Appendix. The zero-density boundary condition in the Keller–Simmons law

The Keller–Simmons law gives the fraction F₀ of sputtered atoms that reach a substrate at distance d from the target through a gas at pressure p:

F₀ = (1 − e^(−u))/u,  u = d/L = pd/(p₀d₀).  (A1)

Here L is the mean depth at which sputtered atoms are thermalised. At fixed gas temperature L is proportional to 1/p, and p₀d₀ = pL is constant. This appendix drops one premise of the law, the vanishing density of thermalised atoms at the two surfaces. Every atom that strikes a surface still sticks to it.

1. Where the assumption enters

Target and substrate are parallel planes at y = 0 and y = d, wide enough for a one-dimensional treatment. The depth x of thermalisation has the probability density e^(−x/L)/L for x > 0. An atom whose assigned depth exceeds d strikes the substrate before it is thermalised and is deposited. These atoms contribute e^(−d/L).

An atom thermalised at x < d diffuses with a uniform coefficient D in a gas at rest, until it meets one of the planes. Let P(x) be the probability that this plane is the substrate. Then

F = e^(−d/L) + ∫₀ᵈ P(x) e^(−x/L) dx/L.  (A2)

To find P, let a steady plane source at x release one atom per unit area and unit time. Between the source and each plane the flux is constant, so the density n(y) is linear. If n = 0 at both planes, the flux J_T to the target and the flux J_S to the substrate satisfy

n(x) = J_T x/D = J_S (d − x)/D,  J_T + J_S = 1.

Hence P = J_S = x/d. Inserted in (A2), this gives (A1). The assumption thus enters through P(x) alone, and the directly deposited part e^(−d/L) does not depend on it.

2. The density at an absorbing plane

A plane that absorbs a finite flux must have atoms in front of it. Let v be the velocity component towards the plane, m the atomic mass, T the gas temperature and g(v) the normalised one-dimensional Maxwell distribution. To first order in the flux J towards the plane, take the velocity distribution as

f(v) = g(v) [n + mJv/(k_B T)].

Since the mean of v² over g is k_B T/m, this distribution carries the net flux J. Integration over each half of the velocity range gives the one-way fluxes

towards the plane: n v̄/4 + J/2,
away from the plane: n v̄/4 − J/2,

with v̄ = √(8k_B T/(πm)). Perfect sticking requires the second flux to vanish, so J = n v̄/2. Fick's law sets J equal to D times the magnitude of the density gradient. The boundary condition is therefore

n = ℓ |dn/dy|,  ℓ = 2D/v̄.  (A3)

Continued linearly, the density reaches zero at a distance ℓ behind the plane. The condition n = 0 is the limit ℓ → 0.

3. The correction

With (A3) at both planes, the two expressions for the density at the source become

n(x) = J_T (x + ℓ)/D = J_S (d − x + ℓ)/D.

Together with J_T + J_S = 1 they give

P(x) = (x + ℓ)/(d + 2ℓ),  (A4)

P(x) − x/d = ℓ(d − 2x)/[d(d + 2ℓ)].  (A5)

The change is positive in the half of the gap next to the target and negative in the other half. It is antisymmetric about the midplane, so a uniform distribution of thermalisation depths would make it cancel. What remains comes from the decrease of e^(−x/L) across the gap.

Averaging (A5) over the depths between 0 and d gives

F = F₀ + C(u) ℓ/(d + 2ℓ),  C(u) = 1 + e^(−u) − 2(1 − e^(−u))/u.  (A6)

To first order in ℓ/d at fixed u, the correction is

ΔF = C(u) ℓ/d.  (A7)

This exceeds the full change in (A6) by the factor 1 + 2ℓ/d.

The sign of C follows from the equivalent form

C(u) = (1 + e^(−u)) [1 − tanh(u/2)/(u/2)].

Since tanh z < z for z > 0, C is positive for every u > 0. The zero-density condition therefore underestimates the deposited fraction. For small u, C approaches u²/6: the depth distribution is then nearly uniform across the gap, and the cancellation suppresses the correction.

4. Size for aluminium in argon

The setting has p₀d₀ = 0.1 Pa m, p = 0.5 Pa and d = 60 mm. This gives L = 200 mm and u = 0.300. The law (A1) yields F₀ = 0.8639, of which 0.7408 is direct deposition and 0.1231 arrives by diffusion.

The length ℓ requires two model parameters: an assumed gas temperature of 300 K and an assumed diffusion coefficient of 3 m²/s for Al atoms in the gas at 0.5 Pa. With an atomic mass of 26.98 amu, the mean speed is v̄ = 485 m/s. Then ℓ = 12.4 mm and ℓ/d = 0.206. The corrections below are results of this model.

For an atom thermalised at the target surface, the probability of reaching the substrate rises from 0 to ℓ/(d + 2ℓ) = 0.146. The average over all atoms changes far less, because C(u) = 0.0129. The first-order correction (A7) is

ΔF = 0.00267,

or 0.309 percent of F₀. The full expression (A6) gives a change of 0.00189, or 0.219 percent, and a corrected fraction F = 0.8658.

5. Consequence for the pressure–distance scaling

At fixed temperature, take D proportional to 1/p. Then ℓ is also proportional to 1/p, and β = ℓ/L is independent of pressure. Equation (A6) becomes

F = F₀(u) + β C(u)/(u + 2β).  (A8)

The deposited fraction still depends on p and d through their product alone. Dropping the zero-density condition changes the function of pd but preserves the scaling.

As u → ∞ at fixed β, uF₀ approaches 1 and uF approaches 1 + β. The relative correction therefore tends to β, which is 6.18 percent in this model. The same gap of 60 mm at three pressures gives:

p (Pa) | u | F₀ | F from (A8) | change relative to F₀ (percent)
0.5 | 0.300 | 0.8639 | 0.8658 | 0.219
2 | 1.20 | 0.5823 | 0.5887 | 1.10
10 | 6 | 0.1663 | 0.1730 | 4.07

The relative correction grows down the table although ℓ/d falls.

Dividing the correction in (A8) by F₀ gives the relative change, plotted here against u at fixed β = 0.0618, together with its first-order form from (A7). Both curves rise with u towards the limit β. The first-order form lies well above the full result at small u and merges with it at large u.

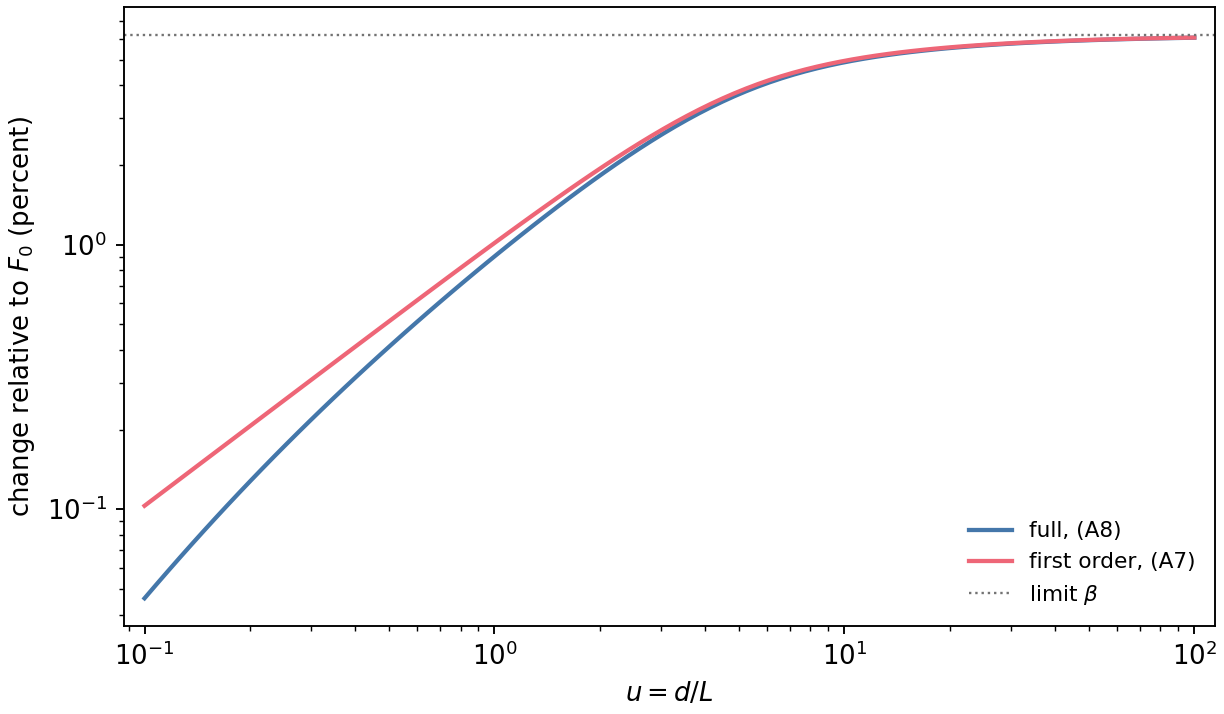

